**Student:** You claim that a weakly disordered two-dimensional channel has the localisation length $\xi=l\,e^{\pi k_Fl/2}$. An exponential of a conductance looks suspicious to me.

**Lecturer:** Then let us fix the model. A silicon inversion layer is treated as one isotropic, parabolic valley with two spin states, at zero temperature. The electrons do not interact. There is no magnetic field and no spin-orbit scattering, so the Hamiltonian of each spin is real: the orthogonal class. The potential has zero mean and $\langle V(\mathbf r)V(\mathbf r')\rangle=u\,\delta(\mathbf r-\mathbf r')$.

Let $\nu=m/(2\pi\hbar^2)$ be the density of states per spin and area, $\tau$ the scattering time with $\hbar/\tau=2\pi\nu u$, $l=v_F\tau$ the mean free path and $D=v_Fl/2$ the diffusion constant. The Drude conductivity is

$$\sigma_0=2e^2\nu D=\frac{e^2}{h}k_Fl .$$

For a square of side $L$, conductance equals conductivity, and I write $g=(h/e^2)\,\sigma$. Weak disorder means $k_Fl\gg1$. The estimate of $\xi$ is the side at which $g(L)$, calculated to leading order in disorder, extrapolates to zero.

## First derivation: crossed diagrams

**Student:** Where does a dependence on $L$ come from? Drude has none.

**Lecturer:** From interference between a scattering sequence and its reverse. With energies measured from $E$, the averaged Green functions are

$$G^{R,A}(\mathbf k)=\frac{1}{-\varepsilon_k\pm i\hbar/2\tau}.$$

The Kubo formula for both spins is

$$\sigma=\frac{e^2\hbar}{\pi}\int\!\frac{d^2k}{(2\pi)^2}\,v_x^2\,G^RG^A .$$

With $\nu$ and $v_F$ constant near the Fermi energy, products of two retarded or two advanced functions integrate to zero. Since $\int d\varepsilon\,G^RG^A=2\pi\tau/\hbar$, this returns $\sigma_0$.

Now sum the maximally crossed diagrams. Reversing one of the two lines turns them into a ladder with total momentum $\mathbf Q$. One rung with its pair of Green functions gives

$$u\int\!\frac{d^2k}{(2\pi)^2}G^R(\mathbf k)G^A(\mathbf Q-\mathbf k)
=\int_0^{2\pi}\!\frac{d\theta}{2\pi}\frac{1}{1+iQl\cos\theta}
=\frac{1}{\sqrt{1+Q^2l^2}} .$$

For small $Q$ this is $1-Q^2l^2/2=1-D\tau Q^2$. The geometric series therefore has the leading form

$$C(Q)=\frac{u}{D\tau Q^2}.$$

**Student:** Why should that lower the conductance? $C$ is positive.

**Lecturer:** The velocities at the two ends are $v_x(\mathbf k)$ and $v_x(\mathbf Q-\mathbf k)$. At small $Q$ their product is $-v_x^2$. Hence

$$\delta\sigma=-\frac{e^2\hbar}{\pi}\,\nu\frac{v_F^2}{2}
\int\! d\varepsilon\,(G^RG^A)^2\int\!\frac{d^2Q}{(2\pi)^2}\,C(Q).$$

**Student:** You could add an impurity line inside the end pieces. Does that change the coefficient?

**Lecturer:** Such a line puts the two velocities into separate angular integrals. Each integrand is odd in $\mathbf k$ at $Q=0$, so each integral vanishes there, and the coefficient of $1/Q^2$ stays.

The energy integral is

$$\int_{-\infty}^{\infty}\frac{d\varepsilon}{(\varepsilon^2+\hbar^2/4\tau^2)^2}=\frac{4\pi\tau^3}{\hbar^3}.$$

Insert it together with $u=\hbar/(2\pi\nu\tau)$ and $D=v_F^2\tau/2$. The density of states and the scattering time cancel:

$$\delta\sigma=-\frac{2e^2}{\pi\hbar}\int\!\frac{d^2Q}{(2\pi)^2}\frac1{Q^2}.$$

The sample size cuts the integral off at $Q=1/L$, and the end of diffusive motion cuts it off at $Q=1/l$. The integral is $\ln(L/l)/2\pi$, so

$$g(L)=k_Fl-\frac2\pi\ln\frac Ll .$$

Setting $g(\xi)=0$ gives $\ln(\xi/l)=\pi k_Fl/2$, which is

$$\boxed{\;\xi=l\,\exp\!\left(\frac{\pi k_Fl}{2}\right)\;}$$

**Student:** So the exponential is a logarithm turned round. But you chose the cut-offs by hand.

**Lecturer:** Replace the upper one by $c/l$, with $c$ a positive number. The logarithm becomes $\ln(cL/l)$ and the result becomes $\xi/c$. The exponent stays; the prefactor belongs to the convention $c=1$.

## Second derivation: stiffness of a replica field

**Student:** I would trust the coefficient more if it came without crossed diagrams.

**Lecturer:** Then treat diffusion as an elastic problem. For one spin, take $N$ real fields that generate $G^R$ and $N$ that generate $G^A$. Their Gaussian integrals produce inverse square roots of determinants, which go to one as $N\to0$. That limit is taken at the end.

Let $\Lambda$ be $+1$ on the retarded fields and $-1$ on the advanced ones. At equal energies the disorder-averaged theory is invariant under real matrices $T$ with $T^{T}\Lambda T=\Lambda$, the group $O(N,N)$. The mean-field self-energy $-i\hbar\Lambda/2\tau$ breaks this to $O(N)\times O(N)$. A slowly varying $T(\mathbf r)$ costs the action

$$S=\tfrac12\,\mathrm{Tr}\ln\!\left(E-T^{-1}H_0T+\frac{i\hbar\Lambda}{2\tau}\right),$$

where $H_0$ is the kinetic energy and the weight is $e^{-S}$.

**Student:** What fixes the stiffness?

**Lecturer:** A uniform twist. Put

$$T=e^{xX},\qquad X=\begin{pmatrix}0&A\\A^T&0\end{pmatrix},$$

with $A$ a constant $N\times N$ matrix. Then $p_x\to p_x-i\hbar X$. Expand $S$ to second order in $X$. Over a complete band, with $1/m$ read as $\partial v_x/\partial p_x$, integration by parts gives $\sum_{\mathbf k}G/m=-\sum_{\mathbf k}v_x^2G^2$. The action per area is

$$\frac{S}{L^2}=\frac{\hbar^2}{2}\,\mathrm{tr}(AA^T)\int\!\frac{d^2k}{(2\pi)^2}\,v_x^2
\left[G^RG^A-\tfrac12(G^R)^2-\tfrac12(G^A)^2\right].$$

The bracket equals $2(\mathrm{Im}\,G^R)^2$. Its integral is concentrated at the Fermi energy, where the parabolic valley applies, and the result is

$$\frac{S}{L^2}=\pi\hbar\nu D\;\mathrm{tr}(AA^T)\equiv\frac K2\,\mathrm{tr}(AA^T),\qquad K=2\pi\hbar\nu D .$$

Because $g=2\nu Dh=4\pi\hbar\nu D$ for two spins, $K=g/2$. The conductance is twice the stiffness.

**Student:** That is still Drude. Where is the logarithm?

**Lecturer:** In the thermal-like wrinkles of the field. Split $T=T_0e^{W}$, with $T_0$ a smooth background that solves the field equation and

$$W=\begin{pmatrix}0&B\\B^T&0\end{pmatrix}$$

a small fluctuation. Write $T_0^{-1}\partial_\mu T_0=p_\mu+h_\mu$, where $p_\mu$ is block-off-diagonal with upper block $A_\mu$, and $h_\mu$ is block-diagonal. The block-off-diagonal part of $T^{-1}\partial_\mu T$ is, to second order in $W$,

$$P_\mu=p_\mu+\partial_\mu W-[W,h_\mu]+\tfrac12[W,[W,p_\mu]],$$

and the action is $S=\frac K2\int d^2r\,\frac12\mathrm{tr}(P_\mu P_\mu)$, summed over $\mu$. Terms linear in $W$ vanish by the field equation. The quadratic ones are

$$\frac K2\int\! d^2r\left\{\tfrac12\mathrm{tr}\big(\partial_\mu W-[W,h_\mu]\big)^2+\tfrac12\mathrm{tr}\big(p_\mu[W,[W,p_\mu]]\big)\right\}.$$

**Student:** You have two background terms. May you drop $h_\mu$?

**Lecturer:** At this order, yes. It is a gauge field for local $O(N)\times O(N)$ rotations. With a cut-off that respects these rotations, it enters the averaged action through its field strength squared, which has four gradients. The stiffness multiplies two.

The remaining term needs the average of the fluctuations. Each element of $B$ is independent, with

$$\langle B_{ij}B_{kl}\rangle=\delta_{ik}\delta_{jl}\,\frac1K\int\!\frac{d^2q}{(2\pi)^2}\frac1{q^2}
=\delta_{ik}\delta_{jl}\,\frac{\ln(L/l)}{2\pi K},$$

using the same cut-off convention, $1/L<q<1/l$. Multiplying out the commutators gives

$$\tfrac12\mathrm{tr}\big(p_\mu[W,[W,p_\mu]]\big)=\tfrac12\|BA_\mu^T-A_\mu B^T\|^2+\tfrac12\|B^TA_\mu-A_\mu^TB\|^2 ,$$

where $\|M\|^2=\mathrm{tr}(MM^T)$. For elements of unit variance, $\|BA_\mu^T\|^2$ averages to $N\,\mathrm{tr}(A_\mu A_\mu^T)$ and $\mathrm{tr}(BA_\mu^TBA_\mu^T)$ to $\mathrm{tr}(A_\mu A_\mu^T)$. The two squares together contribute $2(N-1)\,\mathrm{tr}(A_\mu A_\mu^T)$. Therefore

$$K(L)=K+\frac{N-1}{\pi}\ln\frac Ll\;\xrightarrow{\;N\to0\;}\;K-\frac1\pi\ln\frac Ll .$$

**Student:** For two replicas the stiffness would grow. The sign rests on the replica limit?

**Lecturer:** It does. The factor $N-1$ is polynomial in $N$, and it is continued to $N=0$, where the extra determinants disappear. With $K=g/2$ and the starting value $g(l)=k_Fl$, the flow equation and its solution are

$$\frac{dg}{d\ln L}=-\frac2\pi,\qquad \int_{k_Fl}^{0}dg=-\frac2\pi\ln\frac{\xi}{l}.$$

Thus $\xi=l\,e^{\pi k_Fl/2}$ again.

## Numbers for the model channel

**Student:** Show me how hard the exponential bites.

**Lecturer:** Take an assumed electron density $n_s$ of 2 × 10¹² cm$^{-2}$. With two spins and one valley, $k_F=\sqrt{2\pi n_s}$, or 0.354 nm$^{-1}$. The mean free paths in the table are assumed as well, so the lengths are the model's.

| $l$ (nm) | $k_Fl$ | $\xi$ (nm) |
|---|---|---|
| 10 | 3.54 | 2620 |
| 15 | 5.32 | 6.36 × 10⁴ |
| 20 | 7.09 | 1.37 × 10⁶ |

**Student:** At $L=\xi$ you have $g=0$, yet you expanded for large $g$.

**Lecturer:** Right, and so $\xi$ is an extrapolated scale. The same formula gives half the Drude conductance at $L=\sqrt{l\xi}$, which is 977 nm for the middle row.

The plot below shows both lengths against the mean free path, together with $l$ itself, at the fixed density $n_s$ of 2 × 10¹² cm$^{-2}$. Doubling $l$ from 10 to 20 nm multiplies $\xi$ by 520. On the logarithmic scale the gap between $l$ and $\xi$ widens in proportion to $k_Fl$, and the length for half the Drude conductance stays midway between them.

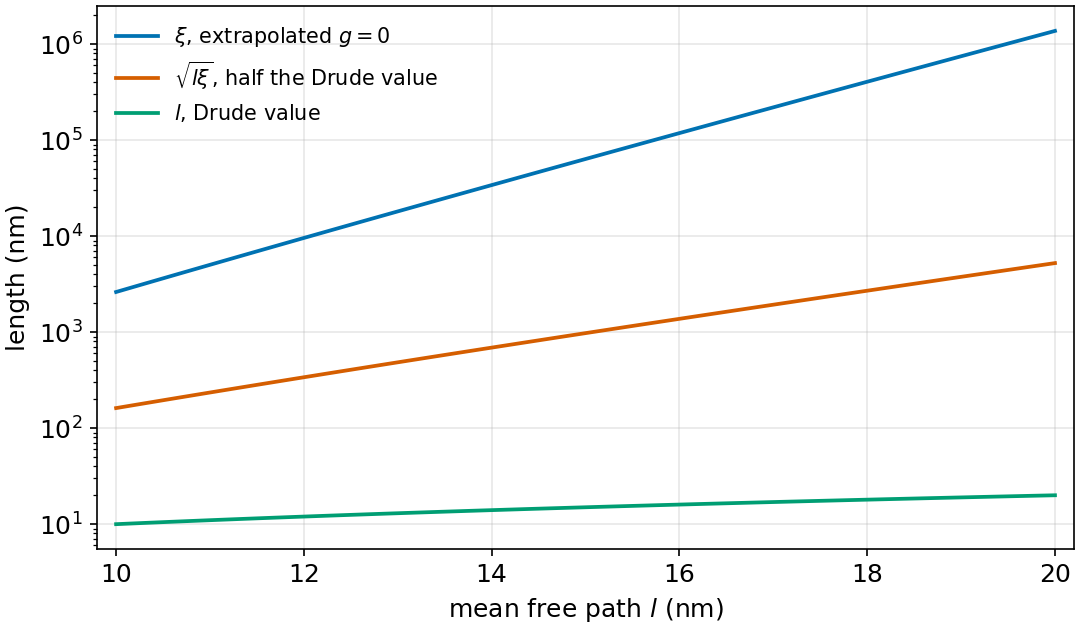

## What each route assumes

**Student:** Then which premises are shared, and which are separate?

**Lecturer:** Both routes assume:

- one isotropic valley, two degenerate spins, and independent electrons at zero temperature;
- a real Hamiltonian for each spin, and short-range disorder with $k_Fl\gg1$;
- diffusion between $l$ and $L$, with sharp cut-offs at $1/l$ and $1/L$;
- extrapolation of the leading logarithm to $g=0$.

The diagram route further assumes that the maximally crossed series supplies the leading size-dependent correction. Its factor comes from the ladder sum and from reversed velocities.

The replica route assumes the mean-field self-energy, a field that varies slowly on the scale $l$, small fluctuations about a smooth background, and the continuation $N\to0$. Its factor comes from the twist stiffness and from the commutators of $O(N,N)$.

**Student:** So the agreement checks the coefficient $2/\pi$, and the extrapolation to zero is common to both.

**Lecturer:** Yes. The coefficient has two derivations; the step from $g(L)$ to $\xi$ rests on the same premise in each.